The classical assumption behind the kinetic-energy fraction ΔK: margin comments for Li crossing the hexagonal saddle in silicon

Conventions. The jumping atom has mass m, the host masses stay fixed, and β = 1/(k_B T). K₀ and K_s are the matrices of second derivatives of the potential energy at the rest site and at the saddle. M is the diagonal mass matrix. The crystal is anchored, so K₀ has positive eigenvalues and K_s has a single negative one. E is the potential-energy difference between saddle and rest site; it does not depend on the masses. Frequencies ω are angular.

[1] Beside "the ratio of jump rates equals the ratio of unstable frequencies"

Vineyard's classical harmonic rate, with every crossing counted as a jump, is

Γ_cl = (1/2π) (∏ω_i / ∏′ω′_i) exp(−βE).

The first product runs over all modes at the rest site, the second over the real modes at the saddle. Every one of these frequencies may depend on m, so the cancellation needs a step. The squared frequencies are the eigenvalues of D = M^(−1/2) K M^(−1/2), hence

∏ω_i² = det K₀ / det M,
ω‡² ∏′ω′_i² = |det K_s| / det M,

where −ω‡² is the negative eigenvalue at the saddle. Division removes det M:

Γ_cl = (ω‡/2π) √(det K₀ / |det K_s|) exp(−βE).

The mass now sits in ω‡ alone.

[2] Beside "d ln Γ / d ln m = −ΔK/2"

The unstable mode u obeys K_s u = λMu with λ = −ω‡². Differentiate with respect to ln m and multiply from the left by uᵀ. The terms with the derivative of u vanish because K_s and M are symmetric. What remains is

d ln|λ| / d ln m = −m|u_J|² / Σ_j m_j|u_j|² = −ΔK,

where u_J is the displacement of the jumping atom. All velocities in the mode are proportional to u, so ΔK is that atom's share of the kinetic energy. Since ω‡ = √|λ|, the slope of ln Γ_cl is −ΔK/2. A share lies between 0 and 1, so the classical slope lies between −1/2 and 0.

[3] Beside the word "classical"

The assumption enters through the partition function of each mode. Vineyard's rate is

Γ_cl = (k_B T/h) (Q_s/Q₀) exp(−βE)

with a factor k_B T/(ħω) for each real mode. Summing over the quantum levels (n + 1/2)ħω gives instead

1/(2 sinh(x/2)), x = βħω.

The unstable coordinate changes too. Take it as separable, with a parabolic barrier extended to all energies. At energy ε relative to the barrier top, the transmission is 1/(1 + exp(−2πε/ħω‡)). Its thermal average, relative to the classical step at ε = 0, is

β ∫ exp(−βε) / (1 + exp(−2πε/ħω‡)) dε = (y/2)/sin(y/2), y = βħω‡ < 2π.

Everything else in the harmonic rate is kept.

[4] The first correction, and why it is a trace

Collecting the factors gives

ln(Γ/Γ_cl) = Σ ln[sinh(x_i/2)/(x_i/2)] − Σ′ ln[sinh(x′_i/2)/(x′_i/2)] − ln[sin(y/2)/(y/2)].

For small arguments the first logarithm is x²/24 and the last is −y²/24. Therefore

ln(Γ/Γ_cl) ≈ (β²ħ²/24) (Σω_i² − Σ′ω′_i² + ω‡²).

The plus sign before ω‡² is what completes the trace, since the unstable eigenvalue is −ω‡²:

ln(Γ/Γ_cl) ≈ (β²ħ²/24) (tr D₀ − tr D_s).

A trace needs diagonal elements alone, and each of them is a force constant divided by the mass of its own atom. The jumping atom contributes S/m, where

S = tr k₀ − tr k_s

and k₀, k_s are its own 3 × 3 blocks of K₀ and K_s. The host terms contain host masses and drop out when m is varied. The corrected slope is

d ln Γ / d ln m ≈ −ΔK/2 − β²ħ²S/(24m).

Reading the slope as if it were classical yields an apparent fraction

ΔK_app = −2 d ln Γ / d ln m ≈ ΔK + ħ²S / (12 m k_B² T²).

For S > 0 the apparent fraction is too large, for S < 0 too small.

[5] What became of the silicon vibrations?

The compiled transverse optical wavenumber of silicon is 517 cm⁻¹ at 300 K (Ioffe Institute). At 300 K it gives x = 2.48, and the factor sinh(x/2)/(x/2) is 1.28. This host mode is not classical. Comment [4] shows that the isotope slope nevertheless receives no first-order term from the host's own force constants.

[6] A model of the Li jump

Li rests at a tetrahedral site, where symmetry makes k₀ isotropic with force constant k. At the hexagonal saddle it sits at the centre of a ring of six Si atoms. There its own force constants are −a along the ring axis and k⊥ in the two transverse directions, so

S = 3k + a − 2k⊥.

The assumed values are k = 30 N/m, a = 20 N/m and k⊥ = 40 N/m, which give S = 30 N/m.

For ΔK, let the ring move as one body along its axis by v while Li moves by z. The potential energy at the saddle is

−a(z − v)²/2 + bv²/2,

with an assumed ring tether b = 300 N/m. With M_r the mass of six Si atoms, the unstable mode has

v/z = −a / (b − a + M_r ω‡²),
ΔK = 1 / (1 + (M_r/m)(v/z)²).

For ⁷Li this gives ΔK = 0.984. The ring carries the remaining 0.016 of the kinetic energy.

[7] How large is the correction?

For ⁷Li in this model:

T (K) | added to ΔK | ΔK_app
300 | 0.139 | 1.12
600 | 0.0348 | 1.02
1200 | 0.00869 | 0.993

At 300 K the apparent fraction exceeds 1, which no share of kinetic energy can do. The first-order result crosses 1 at

T₁ = (ħ/k_B) √(S / [12m(1 − ΔK)]) = 889 K.

Below T₁ the slope cannot be read as a kinetic-energy share in this model.

The same correction appears in the isotope ratio at 300 K:

Γ(⁶Li)/Γ(⁷Li), classical: 1.079
Γ(⁶Li)/Γ(⁷Li), with the first correction: 1.091
classical upper bound √(m₇/m₆), from ΔK ≤ 1: 1.080

The corrected ratio lies above the classical bound. For independent jumps of fixed length the diffusion coefficient is proportional to Γ, so it has the same ratio.

[8] Is the first term enough at 300 K?

The full logarithms of comment [3] can be differentiated without expansion. For this, the ring at the rest site keeps its tether b and is assumed uncoupled from Li. The apparent fraction becomes 1.13, against 1.12 from the first term. The difference is less than a twentieth of the correction itself.

[9] Which assumed value decides the sign?

S vanishes at k⊥ = (3k + a)/2 = 55 N/m when k and a keep their values. A stiffer transverse confinement at the saddle reverses the correction: the transverse term 2k⊥ then outweighs the sum of 3k from the rest site and a from the unstable direction. The size and sign found here therefore belong to the assumed force constants, while the trace formula holds for any set of them under the premises of comment [3] and to first order in β²ħ².

The apparent fraction ΔK_app of ⁷Li, with the first correction, is plotted against temperature for three values of k⊥, with k = 30 N/m, a = 20 N/m and b = 300 N/m held fixed. On cooling, the curve for k⊥ = 40 N/m rises through 1, while the one for 70 N/m falls ever further below ΔK. At 55 N/m the correction vanishes and the apparent fraction stays at ΔK at every temperature.

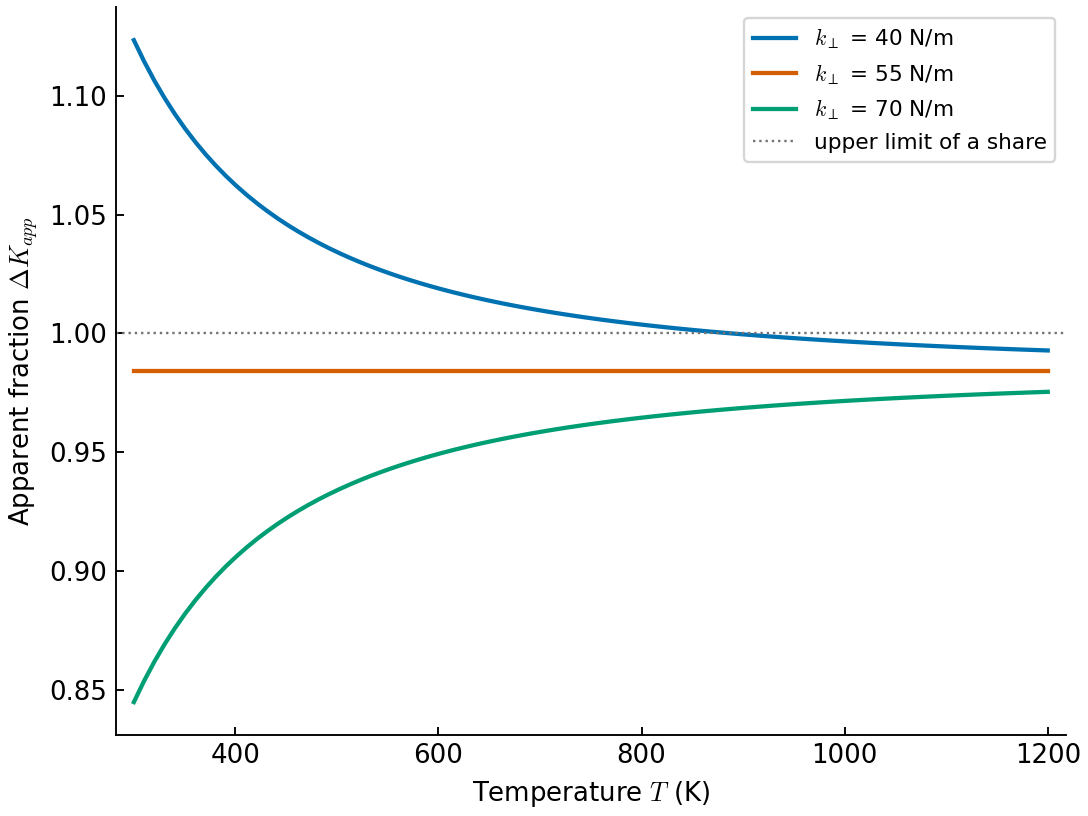

